# Choosing the inner radius of an augmented density

An ultrasoft calculation replaces the rapidly varying charge near a nucleus by a smooth polynomial inside a radius $r_{in}$. The replacement joins the original in value and slope and keeps one multipole moment for each angular momentum $L$. A large $r_{in}$ permits a coarse grid. How large it may be depends on what you want to compute, as a nonrelativistic one-electron model with nuclear charge $Z=11$ shows. Its potential represents no particular atom.

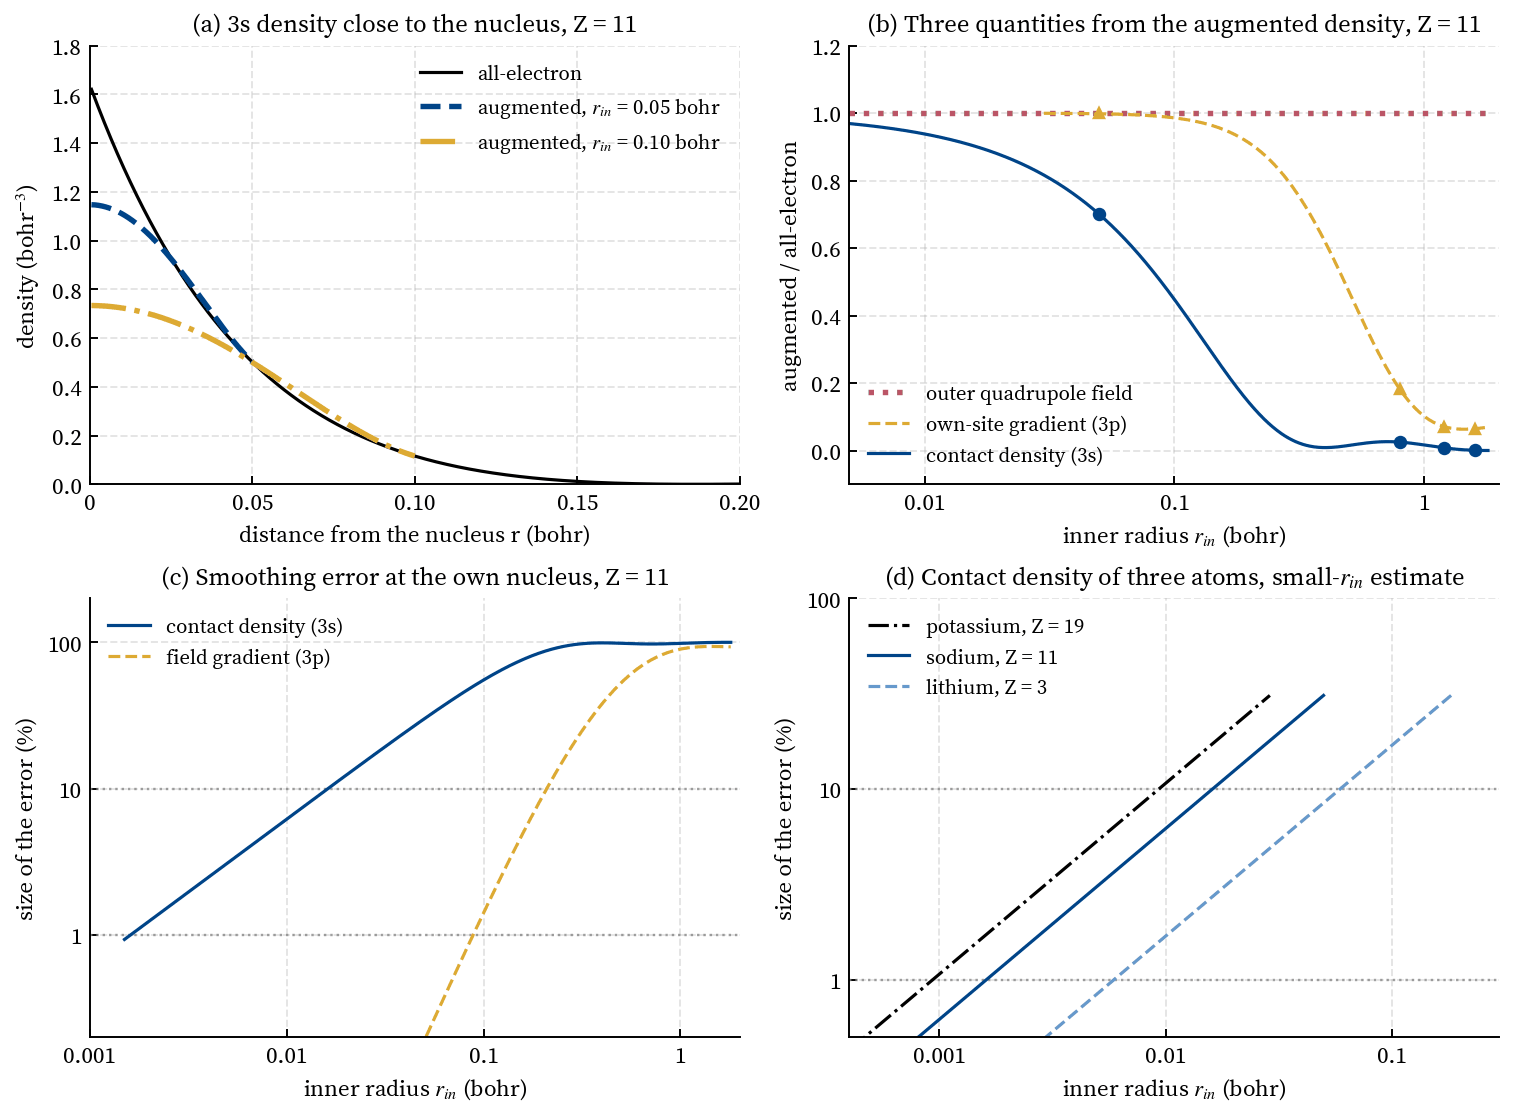

**Step 1: fields outside.** Beyond a charged sphere, the potential of each multipole depends on the charge only through its $r^L$ moment. The replacement keeps that moment, so the dotted line in (b) is flat. For this purpose, any $r_{in}$ drawn will do.

**Step 2: density at the nucleus.** The attraction $-Z/r$ forces every $s$ density to start as $n(0)(1-2Zr)$, with a finite slope. A smooth polynomial has only even powers of $r$ and must start flat. Compare how the black and coloured curves in (a) meet the left axis. Since the charge is kept, what is missing at the centre reappears as a slight excess farther out, just inside $r_{in}$.

The missing term is linear in $r$, so the relative error is linear in $r_{in}$. Working through the matching conditions gives, for small $Zr_{in}$,

$$\text{error}\simeq\tfrac{9}{16}\,Z\,r_{in}.$$

**Step 3: field gradient at the nucleus.** A $3p$ electron contributes through its density weighted by $r^{-3}$. Its radial charge starts as $r^4$, which the polynomial can copy; the first term it misses is $r^5$. Integrating $r^5/r^3$ up to $r_{in}$ gives an error proportional to $r_{in}^3$. Hence the steeper dashed curve in (c): at its lower end, halving $r_{in}$ cuts the gradient error about eightfold, but the contact error only by half.

**Step 4: choose for $Z=11$.** Suppose you need the gradient to 1%. In (c), find where the dashed curve crosses the lower dotted line; that is your largest $r_{in}$. Now go straight up to the solid curve: at this radius about half the contact density is lost. A setting that serves one nuclear property can ruin another.

**Step 5: transfer to another atom.** The contact estimate contains $Z$ but no detail of the valence state, so the lines in (d) are parallel and shifted sideways. For a tolerated fractional error $\delta$,

$$r_{in}\simeq\frac{16\,\delta}{9Z}.$$

For potassium and $\delta=0.03$, this gives $16\times0.03/(9\times19)\approx0.0028$ bohr; check it against the black line. Lithium allows a radius $19/3\approx6.3$ times larger.

Such radii defeat the purpose of smoothing. For contact densities, the better setting is a comfortable $r_{in}$ for the grid, followed by a reconstruction at the nucleus of interest: take out its smoothed charge and put back the unsmoothed one, built from all-electron partial waves.